# The k-space signal equation, field of view and pixel size

## Problem

A symmetric lithium cell holds an electrolyte layer of thickness $L$ = 10 mm between two lithium electrodes. Its $^7$Li profile along the cell axis $x$ is measured with a magnetic field gradient.

**(a)** Derive by two independent methods the signal equation, the field of view, the pixel size, the point spread function and the rule for aliasing.

**(b)** State what each route assumes.

**(c)** Apply the result to a model of the cell, with one field of view wider than the layer and one narrower.

## Conventions and results to be proved

The nuclei have gyromagnetic ratio $\gamma>0$ and number density $\rho(\mathbf r)$, which vanishes outside a bounded region. The field is modelled as pointing along $z$, with magnitude

$$B(\mathbf r,t)=B_0+\mathbf G(t)\cdot\mathbf r,\qquad \omega_0=\gamma B_0 .$$

A pulse at $t=0$ turns the equilibrium magnetisation from $z$ to $x$. The receiver records the total of $M_+=M_x+iM_y$ and multiplies it by $e^{+i\omega_0t}$. The resulting signal $S$ is normalised so that its initial value is the number of spins. The variable $\mathbf k$ counts cycles per unit length. The first result to be proved is

$$S(\mathbf k)=\int\rho(\mathbf r)\,e^{-i2\pi\mathbf k\cdot\mathbf r}\,d^3r,\qquad \mathbf k(t)=\frac{\gamma}{2\pi}\int_0^t\mathbf G(t')\,dt' . \tag{1}$$

For a gradient along $x$, define the profile $p(x)=\iint\rho\,dy\,dz$. The signal is sampled at an even number $N$ of points,

$$S_n=S(n\Delta k),\qquad n=-\tfrac N2,\dots,\tfrac N2-1 .$$

To reach these points, the gradient is held at $-G$ for a time $N\tau/2$ and then at $+G$, with $G>0$. During the second period $k=\gamma G(t-N\tau)/2\pi$. Sample $n$ is therefore taken at $t_n=(N+n)\tau$, and the dwell time $\tau$ sets the step $\Delta k=\gamma G\tau/2\pi$.

The remaining results concern the image $\hat p$ made from these samples. Its field of view $F$ and pixel size $\Delta x$ are

$$F=\frac1{\Delta k},\qquad \Delta x=\frac FN=\frac1{N\Delta k}. \tag{2}$$

The image is the folded profile $p_F$ convolved with a point spread function $h$,

$$\hat p(x)=\int_{-F/2}^{F/2}p_F(x')\,h(x-x')\,dx',\qquad p_F(x)=\sum_{\nu=-\infty}^{\infty}p(x+\nu F), \tag{3}$$

and $h$ is the Dirichlet kernel

$$h(u)=\frac1F\,e^{-i\pi u/F}\,\frac{\sin(\pi Nu/F)}{\sin(\pi u/F)} . \tag{4}$$

## (a) Route A: classical precession and direct summation

### A1. Motion of the magnetisation

For spins at rest and without relaxation, the magnetisation at each point obeys the torque equation

$$\frac{\partial\mathbf M}{\partial t}=\gamma\,\mathbf M\times\mathbf B .$$

With the field along $z$, the transverse components satisfy $\dot M_x=\gamma BM_y$ and $\dot M_y=-\gamma BM_x$. Adding $i$ times the second equation to the first gives

$$\frac{\partial M_+}{\partial t}=-i\gamma\,[B_0+\mathbf G(t)\cdot\mathbf r]\,M_+ .$$

Position enters as a parameter, so this is a linear first-order equation in time at each $\mathbf r$. The pulse leaves the same mean moment $\mu_\perp$ per spin along $x$ throughout the sample, so $M_+(\mathbf r,0)=\mu_\perp\rho(\mathbf r)$. Integration gives

$$M_+(\mathbf r,t)=\mu_\perp\rho(\mathbf r)\,e^{-i\omega_0t}\exp\!\Big[-i\gamma\,\mathbf r\cdot\int_0^t\mathbf G\,dt'\Big].$$

### A2. The signal

The last exponent is $-i2\pi\mathbf k\cdot\mathbf r$, with $\mathbf k$ defined as in (1). Summing over the sample, demodulating and normalising, we obtain

$$S=\frac{e^{i\omega_0t}}{\mu_\perp}\int M_+\,d^3r=\int\rho(\mathbf r)\,e^{-i2\pi\mathbf k\cdot\mathbf r}\,d^3r ,$$

which is (1). Two gradient waveforms with the same time integral thus give the same signal. For a gradient along $x$, the integrations over $y$ and $z$ leave

$$S_n=\int p(x')\,e^{-i2\pi n\Delta k\,x'}\,dx' .$$

### A3. The point spread function

Define the image as the inverse Fourier integral with the integration replaced by a sum over the samples:

$$\hat p(x)=\Delta k\sum_{n=-N/2}^{N/2-1}S_n\,e^{+i2\pi n\Delta k\,x}. \tag{5}$$

Insert $S_n$ and exchange the finite sum with the integral:

$$\hat p(x)=\int p(x')\,h(x-x')\,dx',\qquad h(u)=\Delta k\sum_{n=-N/2}^{N/2-1}e^{2in\theta},\qquad \theta=\pi\Delta k\,u .$$

A single spin at $x'$ has the image $h(x-x')$, so $h$ is the point spread function. The sum is geometric, with first term $e^{-iN\theta}$, ratio $e^{2i\theta}$ and $N$ terms:

$$h=\Delta k\,e^{-iN\theta}\,\frac{e^{2iN\theta}-1}{e^{2i\theta}-1}=\Delta k\,e^{-i\theta}\,\frac{\sin N\theta}{\sin\theta}. \tag{6}$$

Where $\sin\theta=0$, every term of the sum equals 1 and $h=N\Delta k$. The factor $e^{-i\theta}$ arises because the sampled indices are centred on $n=-1/2$.

### A4. Field of view and aliasing

Each term of the sum is unchanged when $\theta$ increases by $\pi$, so $h$ repeats when $u$ increases by $1/\Delta k$. By the triangle inequality, $|h|$ reaches $N\Delta k$ precisely when all terms are in phase, that is, when $e^{2i\theta}=1$. No shorter period exists. A single spin therefore produces a row of identical peaks with spacing

$$F=1/\Delta k ,$$

and its position is determined modulo $F$. This spacing is the field of view, and with it (6) becomes (4).

Now cut the convolution integral into intervals of length $F$. In interval $\nu$, put $x'=x''+\nu F$ with $|x''|\le F/2$. Periodicity gives $h(x-x''-\nu F)=h(x-x'')$, so the intervals add up to (3). Spins outside the window $|x|\le F/2$ appear inside it, displaced by a whole multiple of $F$. This is aliasing.

### A5. Pixel size

The numerator of (4) vanishes at $u=jF/N$ for integer $j$. The denominator vanishes as well when $j$ is a multiple of $N$, and these points are the peaks. The first zero beside a peak therefore lies at

$$\Delta x=F/N .$$

Take the grid $x_j=j\Delta x$ with $j=-N/2,\dots,N/2-1$. A spin at one grid point contributes $1/\Delta x$ there and zero at each of the other $N-1$ points. The grid divides the field of view into $N$ pixels of size $\Delta x$, which completes (2). On this grid the exponential in (5) is $e^{i2\pi nj/N}$, so the image is a discrete Fourier transform of the samples.

Finally, let $N\to\infty$ at fixed $\Delta x$ and $u$. Then $F\sin(\pi u/F)\to\pi u$ and the phase factor tends to 1, so

$$h(u)\to\frac1{\Delta x}\,\frac{\sin(\pi u/\Delta x)}{\pi u/\Delta x}.$$

The sinc function is the limit of the Dirichlet kernel for an infinite field of view.

## (a) Route B: density operator and orthogonal projection

### B1. Evolution of one spin

Let spin $\ell$ have quantum number $I$ and a fixed position $\mathbf r_\ell$. With dimensionless spin operators, its Hamiltonian is

$$H_\ell(t)=-\hbar\gamma\,[B_0+\mathbf G(t)\cdot\mathbf r_\ell]\,I_z .$$

The Hamiltonians at different times commute. The propagator is therefore the exponential of their time integral:

$$U_\ell=e^{i\phi_\ell I_z},\qquad \phi_\ell=\omega_0t+2\pi\,\mathbf k(t)\cdot\mathbf r_\ell ,$$

with $\mathbf k$ defined as in (1).

Before the pulse the gradient is off, and each spin is in equilibrium at temperature $T$. Its density operator is proportional to $e^{bI_z}$, where $b=\hbar\omega_0/k_BT$. The pulse turns this into

$$\sigma_0=\frac{e^{bI_x}}{\operatorname{Tr}e^{bI_x}} .$$

A rotation by $\pi$ about $x$ leaves $\sigma_0$ unchanged and reverses $I_y$, so $\operatorname{Tr}(\sigma_0I_y)=0$. For $I_+=I_x+iI_y$ it follows that $s_0=\operatorname{Tr}(\sigma_0I_+)$ is real. It is positive because $b>0$, and it is the same for every spin.

### B2. The signal

In the eigenbasis of $I_z$, the nonzero elements of $I_+$ connect $m$ to $m+1$. For each of them,

$$\langle m+1|U_\ell^\dagger I_+U_\ell|m\rangle=e^{-i\phi_\ell(m+1)}\,e^{i\phi_\ell m}\,\langle m+1|I_+|m\rangle .$$

The phase is $e^{-i\phi_\ell}$ for every $m$. Hence $U_\ell^\dagger I_+U_\ell=e^{-i\phi_\ell}I_+$, and

$$\langle I_+\rangle_\ell=\operatorname{Tr}\big(\sigma_0\,U_\ell^\dagger I_+U_\ell\big)=s_0\,e^{-i\phi_\ell}.$$

The total transverse moment is $\hbar\gamma\sum_\ell\langle I_+\rangle_\ell$. Demodulation and division by $\hbar\gamma s_0$ give

$$S=\sum_\ell e^{-i2\pi\mathbf k\cdot\mathbf r_\ell}.$$

Average over positions distributed with mean number density $\rho$. The sum becomes an integral weighted by $\rho$, which is (1), for any $I$ and any finite temperature.

### B3. Field of view from the symmetry of the data

Displacing the profile by $d$ multiplies $S_n$ by $e^{-i2\pi n\Delta k\,d}$. The data of every profile are unchanged precisely when this factor is 1 for all sampled $n$. Since $n=-1$ is sampled, the condition is that $\Delta k\,d$ be an integer. The smallest positive displacement that the data cannot detect is thus $F=1/\Delta k$.

Each part of the profile may accordingly be moved by a multiple of $F$ into the window $|x|\le F/2$ without changing the data. This operation produces the folded profile $p_F$ of (3).

On the window, introduce the inner product and orthonormal Fourier basis

$$\langle f|g\rangle=\int_{-F/2}^{F/2}f^*g\,dx,\qquad e_n(x)=F^{-1/2}e^{i2\pi nx/F}.$$

For square-integrable $p_F$, the samples are its Fourier coefficients up to a constant:

$$S_n=\sqrt F\,\langle e_n|p_F\rangle .$$

Two profiles with the same $p_F$ give the same samples for every integer $n$. Taking more samples at the same step therefore cannot undo aliasing.

### B4. The image as a projection

The data fix $N$ Fourier coefficients and leave the others free. Define the image as the function of least norm that reproduces the data. By Parseval's theorem, the squared norm is the sum of the squared moduli of all coefficients. It is least when the free coefficients vanish, so

$$\hat p=Pp_F,\qquad P=\sum_{n=-N/2}^{N/2-1}|e_n\rangle\langle e_n| .$$

Here $P$ is the orthogonal projector onto the $N$-dimensional space $V$ spanned by the sampled basis functions. Written out, $\hat p=F^{-1}\sum_nS_ne^{i2\pi nx/F}$. Formula (5), a definition in Route A, is here a consequence of the least-norm condition.

### B5. The kernel from a ladder operator

Write the projector as an integral operator, $(Pf)(x)=\int K(x,x')f(x')\,dx'$, over the window. Let $W$ be the unitary operator that multiplies a function by $e^{i2\pi x/F}$. Since $We_n=e_{n+1}$, the operator $WPW^\dagger$ projects onto the indices from $-N/2+1$ to $N/2$. It differs from $P$ by one gained state and one lost state:

$$WPW^\dagger-P=|e_{N/2}\rangle\langle e_{N/2}|-|e_{-N/2}\rangle\langle e_{-N/2}| .$$

Equating the kernels of the two sides, with $u=x-x'$, gives

$$\big(e^{i2\pi u/F}-1\big)K(x,x')=\frac{2i}{F}\sin\frac{\pi Nu}{F}.$$

The bracket equals $2i\,e^{i\pi u/F}\sin(\pi u/F)$. Division by it gives $K(x,x')=h(x-x')$ with $h$ as in (4), and continuity gives $K(x,x)=N/F$. The equation $\hat p=Pp_F$ is then (3).

### B6. Pixel size from the dimension of the image space

For a point $\xi$, the function $K_\xi(x)=K(x,\xi)$ belongs to $V$. Because $P$ is Hermitian and acts as the identity on $V$,

$$\langle K_\xi|f\rangle=f(\xi)\quad\text{for }f\in V,\qquad \langle K_\xi|K_\eta\rangle=h(\xi-\eta).$$

For the $N$ points $x_j=jF/N$ in the window, the second relation shows that the functions $K_{x_j}$ are mutually orthogonal, each with squared norm $N/F$. Since $V$ has dimension $N$, they form a basis. The first relation supplies the expansion coefficients:

$$\hat p(x)=\frac FN\sum_j\hat p(x_j)\,h(x-x_j). \tag{7}$$

These $N$ values determine the whole image. Fewer values cannot do so, because fewer than $N$ homogeneous linear conditions on $V$ have a nonzero solution. The image therefore contains $N$ independent values in a length $F$, and the pixel size is $\Delta x=F/N$. This completes (2).

The constant function belongs to $V$, so $h$ has unit integral over a period and $\hat p$ has the same integral as $p_F$. Integrating (7) then gives $\Delta x\sum_j\hat p(x_j)=S_0$. The pixel values account for all the spins, including the aliased ones.

## (b) What each route assumes

### Shared premises

1. The field lies along $z$ and is linear in position. Transverse components of the gradient field, chemical shifts and susceptibility shifts are absent from the model.
2. The spins stay at fixed positions and do not relax between the pulse and the last sample.
3. The pulse is instantaneous and uniform, and the receiver sensitivity is uniform. The field produced by the spins does not act back on them.
4. The samples are instantaneous, free of noise and equally spaced in $k$. No receiver filter removes the signal of spins outside the window.

### Premises of the separate routes

| Point | Route A | Route B |
|---|---|---|
| Spin system | Continuous classical magnetisation | Independent quantum spins, averaged over position |
| Dynamics | Torque equation | Unitary evolution under the Zeeman Hamiltonian |
| Initial state | Equal mean moment per spin | Rotated thermal state at one temperature |
| Profile | Integrable | Folded profile square-integrable |
| Image | Defined by the sum (5) | Least norm consistent with the data |
| Mathematical tool | Finite geometric series | Fourier basis and Parseval's theorem |
| Field of view | Period of the kernel | Smallest undetectable displacement |
| Pixel | First zero of the kernel | Length per independent value |

### Role of the no-relaxation premise in Route A

Add a term $-M_+/T_2$, with uniform $T_2$, to the equation of motion. Sample $n$ then acquires the factor $e^{-(N+n)\tau/T_2}$. The sum in A3 remains geometric: (6) is multiplied by $e^{-N\tau/T_2}$, and $\theta$ is replaced by $\theta+i\epsilon$ with $\epsilon=\tau/2T_2$.

The period is still $F$. The numerator, however, now satisfies

$$|\sin N(\theta+i\epsilon)|^2=\sin^2N\theta+\sinh^2N\epsilon>0 .$$

Uniform relaxation thus preserves the field of view and removes the zeros that separate the pixels in A5.

### Role of the Zeeman premise in Route B

Step B2 rests on equal spacing of the spin levels. Add a quadrupolar term $\tfrac12\hbar\omega_QI_z^2$, the same for all spins. The element connecting $m$ to $m+1$ gains the factor $e^{i\omega_Q(m+1/2)t}$.

To first order in $b$, the contribution of this element has a weight proportional to $I(I+1)-m(m+1)$. For $I=3/2$ the weights are in the ratio 3 : 4 : 3, and (1) is multiplied by

$$f(t)=\tfrac15\,(2+3\cos\omega_Qt).$$

During sampling $t=N\tau+2\pi k/\gamma G$, so each exponential in the cosine is a phase linear in $k$. The image becomes a central copy and two copies displaced by $\pm\omega_Q/\gamma G$, each with a constant phase factor. The displacement is less than one pixel when $|\omega_Q|/2\pi<1/N\tau$.

## (c) The model cell

### Parameters

Represent $^7$Li by a model nucleus with an assumed $\gamma/2\pi$ = 16.5 MHz/T, obeying the shared premises and without quadrupolar coupling. Assume that the electrodes give no signal and that the electrolyte has the linear profile

$$p(x)=p_0\Big(1+\frac{2ax}{L}\Big)\quad\text{for }|x|<\frac L2 ,$$

with $p=0$ elsewhere and an assumed $a$ = 0.4. All numbers below belong to this model. The measurement uses $G$ = 0.1 T/m and $N$ = 64 samples.

With $q=\pi kL$ and the substitution $s=2x/L$, equation (1) gives

$$S(k)=\frac{p_0L}{2}\int_{-1}^{1}(1+as)\,e^{-iqs}\,ds=p_0L\left[\frac{\sin q}{q}-ia\,\frac{\sin q-q\cos q}{q^2}\right], \tag{8}$$

with $S(0)=p_0L$. The mean concentration appears in the real part and the slope in the imaginary part. Reversing the sign of the exponent in (5) would give $\hat p(-x)$ and so interchange the two electrodes.

### Choice of sampling

The centred layer fits inside the window when $F\ge L$. By (2), this requires

$$\tau\le\frac{2\pi}{\gamma GL},$$

which is a dwell time of at most 0.0606 ms. The wide setting below meets this condition, and the narrow setting violates it.

| Quantity | Wide | Narrow |
|---|---|---|
| Field of view $F$ (mm) | 16 | 8 |
| Step $\Delta k=1/F$ (m$^{-1}$) | 62.5 | 125 |
| Dwell time $\tau=2\pi\Delta k/\gamma G$ (ms) | 0.0379 | 0.0758 |
| Echo time $N\tau$ (ms) | 2.42 | 4.85 |
| Pixel $\Delta x=F/N$ (mm) | 0.250 | 0.125 |
| Frequency per pixel $1/N\tau$ (Hz) | 412.5 | 206.25 |

### Width of the point spread function

With $v=u/\Delta x$, equation (4) gives

$$\frac{|h(u)|}{h(0)}=\left|\frac{\sin\pi v}{N\sin(\pi v/N)}\right| .$$

On the main lobe this ratio equals one half at $v$ = 0.603. The full width at half maximum is therefore 1.21 pixels, or 0.302 mm in the wide setting. The first side lobe peaks at $v$ = 1.43 and reaches 0.217 of the main peak. A spin lying between grid points thus contributes to pixels beyond its nearest neighbours.

### Aliasing

In the wide setting, $p_F=p$ throughout the window. In the narrow setting, a slab of thickness $(L-F)/2$ = 1 mm next to each electrode lies outside the window and is folded onto the opposite side. The region $|x|<F-L/2$, with half-width 3 mm, receives no folded signal. For $F-L/2<x<F/2$,

$$p_F(\pm x)=p(\pm x)+p(\pm x\mp F)=p_0\Big[2\pm\frac{2a(2x-F)}{L}\Big].$$

The following table compares the true and folded profiles with the images computed from (5) and (8). All profile and image values are in units of $p_0$.

| $x$ (mm) | True $p$ | $\operatorname{Re}\hat p$, wide | $p_F$, narrow | $\operatorname{Re}\hat p$, narrow |
|---|---|---|---|---|
| −3.5 | 0.720 | 0.711 | 2.080 | 2.041 |
| 0 | 1 | 0.993 | 1 | 1.004 |
| 3.5 | 1.280 | 1.257 | 1.920 | 1.895 |

At these points each image agrees with its own folded profile to within 5 %, the difference being the effect of convolution with $h$. The wide image reproduces the rise in concentration from negative to positive $x$. In the narrow image the order of the two outer values is reversed, because $2x-F<0$ in the overlap region. The narrow setting has the smaller pixel, but it adds the signal from beside each electrode to that from the opposite half of the cell.

Compared with the true profile, the wide image ($F$ = 16 mm) differs mainly by ringing at the electrodes, whereas the narrow image ($F$ = 8 mm) follows it only for $|x|$ below 3 mm and rises to about $2p_0$ where the folded slabs are added. The plot shows $p$ and the real parts of both images, computed from (5) and (8) with $L$ = 10 mm, $a$ = 0.4 and $N$ = 64. The vertical lines mark the edges of the narrow window, beyond which the narrow image repeats with period $F$.

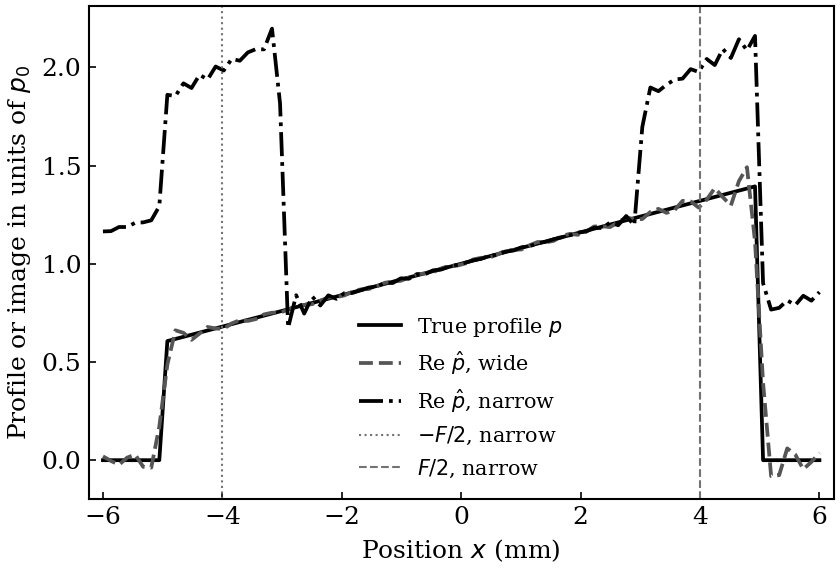

